Training bias of a soft-bounded synapse: the assumption that noise dominates the gradient

STATEMENT

A resistive synapse holds a weight w between the soft bounds −w_m and +w_m. A requested change u produces the actual change

Δw = u − |u| w/w_m.

Up and down steps are equally large at w = 0, the symmetry point. Training requests u = −ηg, with learning rate η > 0 and gradient

g = h(w − w0) + sξ.

Here h > 0 is the curvature of a quadratic loss, w0 is its minimum with 0 < w0 < w_m, s > 0 is the noise spread, and ξ is a Gaussian variable of mean 0 and variance 1, drawn independently at each step. The learning rate is taken to be so small that the spread of w about its settling point can be ignored. The mean weight then settles where the mean of Δw is zero.

Use the ratios

x = w/w_m, x0 = w0/w_m, r = s/(h w_m), b = √(2/π), k = br.

If the noise dominates the gradient, |h(w − w0)| ≪ s, the weight settles at

x1 = x0/(1 + k).  (1)

Without this assumption, the settling point for small x0 is

x = x0/(1 + k) − k x0³/[π(1 + k)⁴] + O(x0⁵).  (2)

The first correction has the same direction as the bias itself: it moves the weight further towards the symmetry point. It lengthens the pull x0 − x1 by the fraction

x1²/[π(1 + k)].  (3)

Neither (1) nor (2) contains η, so a smaller learning rate does not remove the pull.

SIZE IN A MODEL TaOx SYNAPSE

Take a model TaOx synapse with s/(h w_m) = 0.5 and w0/w_m = 0.4.

• Noise-dominated result (1): w/w_m = 0.2859.
• First correction from (2): w/w_m falls by 0.00212, which is 0.74 percent of the settled weight and 1.9 percent of the pull.
• Corrected result: w/w_m = 0.2838.
• Numerical zero of the full mean update: w/w_m = 0.2838. The full shift from (1) is 0.00218.

At the settling point (1), the mean gradient is 0.228 times the noise spread.

PROOF

1. Where the assumption enters

Average Δw over ξ at fixed w. The first term gives −ηh(w − w0). The second contains the mean magnitude ⟨|u|⟩ = η⟨|g|⟩. With

t = h(w − w0)/s = (x − x0)/r and a(t) = ⟨|t + ξ|⟩,

the mean magnitude of the gradient is ⟨|g|⟩ = s a(t), and

⟨Δw⟩ = −ηh w_m f(x), f(x) = x − x0 + r x a(t).  (4)

The assumption enters at one place, the function a(t). If the noise dominates, t is set to zero there, and a(0) = ⟨|ξ|⟩ = b. The condition f = 0 becomes x − x0 + kx = 0, which is (1). The mean gradient in the first term of Δw is kept, because the noise in that term averages to zero.

The learning rate multiplies the whole of f, since |−ηg| = η|g| for any ratio of signal to noise. The zero of f is therefore independent of η with or without the assumption.

2. The mean magnitude without the assumption

The sign of t + ξ changes at ξ = −t. Splitting the Gaussian average there gives

a(t) = b exp(−t²/2) + t erf(t/√2).  (5)

Its first two derivatives are

a′(t) = erf(t/√2), a″(t) = b exp(−t²/2).

Since a′(0) = 0 and a″ > 0, the function has its minimum b at t = 0. A nonzero mean gradient therefore raises the mean step magnitude, and with it the asymmetric part of the update. The expansion about t = 0 is

a(t) = b(1 + t²/2 − t⁴/24 + …).  (6)

3. One settling point, closer to zero than (1)

At the ends of the interval from 0 to x0, f(0) = −x0 < 0 and f(x0) = r x0 a(0) = k x0 > 0. Between them,

f′(x) = 1 + r a(t) + x erf(t/√2) > 0,

because 0 ≤ x < 1 and the error function lies above −1. Hence f has one zero in this interval. It is stable, because by (4) the mean update is positive below it and negative above it.

At x1 the terms of (1) cancel and leave f(x1) = r x1[a(t1) − b] > 0, where t1 is the value of t at x1. As f increases with x, its zero lies below x1. The full result is thus closer to the symmetry point than (1), whatever the size of the correction.

4. The first correction

From (1), x1 − x0 = −k x1. Division by r gives

t1 = −b x1.  (7)

The settled weight itself thus sets the ratio of mean gradient to noise. For small x0 at fixed r, t is of order x0, and (6) turns f = 0 into

(1 + k)x − x0 + r b x t²/2 + O(x0⁵) = 0.

Write x = x1 + δ. The first two terms give (1 + k)δ. In the third term, which is already of order x0³, x and t may be replaced by x1 and t1:

(1 + k)δ = −r b x1 t1²/2 = −k b² x1³/2 = −k x1³/π.

The last step uses b² = 2/π. Therefore

δ = −k x1³/[π(1 + k)] = −k x0³/[π(1 + k)⁴],

which is the correction in (2). Division of |δ| by the pull x0 − x1 = k x1 gives (3).

5. What the assumption requires

Equation (7) replaces the condition |h(w − w0)| ≪ s by a condition on the result: b w/w_m ≪ 1 at the settling point. A small r does not by itself violate it. As r → 0, the weight approaches its target and w − w0 shrinks in proportion to s, so that t stays finite. With x → x0, the condition f = 0 becomes −t = x0 a(t). The pull is then −rt = r x0 a(t), compared with r x0 b from (1). By (6), the ratio of the two is 1 + t²/2 to first correction, and with t = −b x0 the fractional increase is x0²/π. This agrees with (3) at k = 0.

The lengthening of the pull grows as the target moves away from the symmetry point, and for distant targets the full result rises clearly above formula (3). Both are plotted against x0, with r held at 0.5, as in the model synapse, and at a tenth of that value. At the same target, the smaller r gives the larger fractional lengthening.

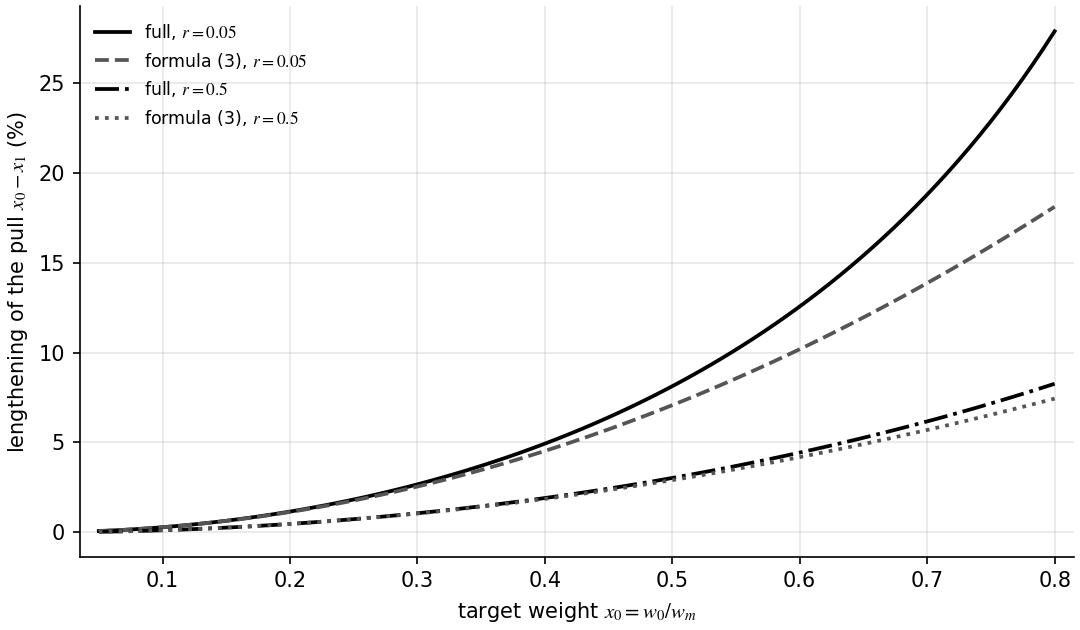

The correction is therefore governed by how far the settled weight lies from the symmetry point, measured against the soft bound. For a target at w0 = 0 the settling point is w = 0, where t = 0, and both the pull and its correction vanish.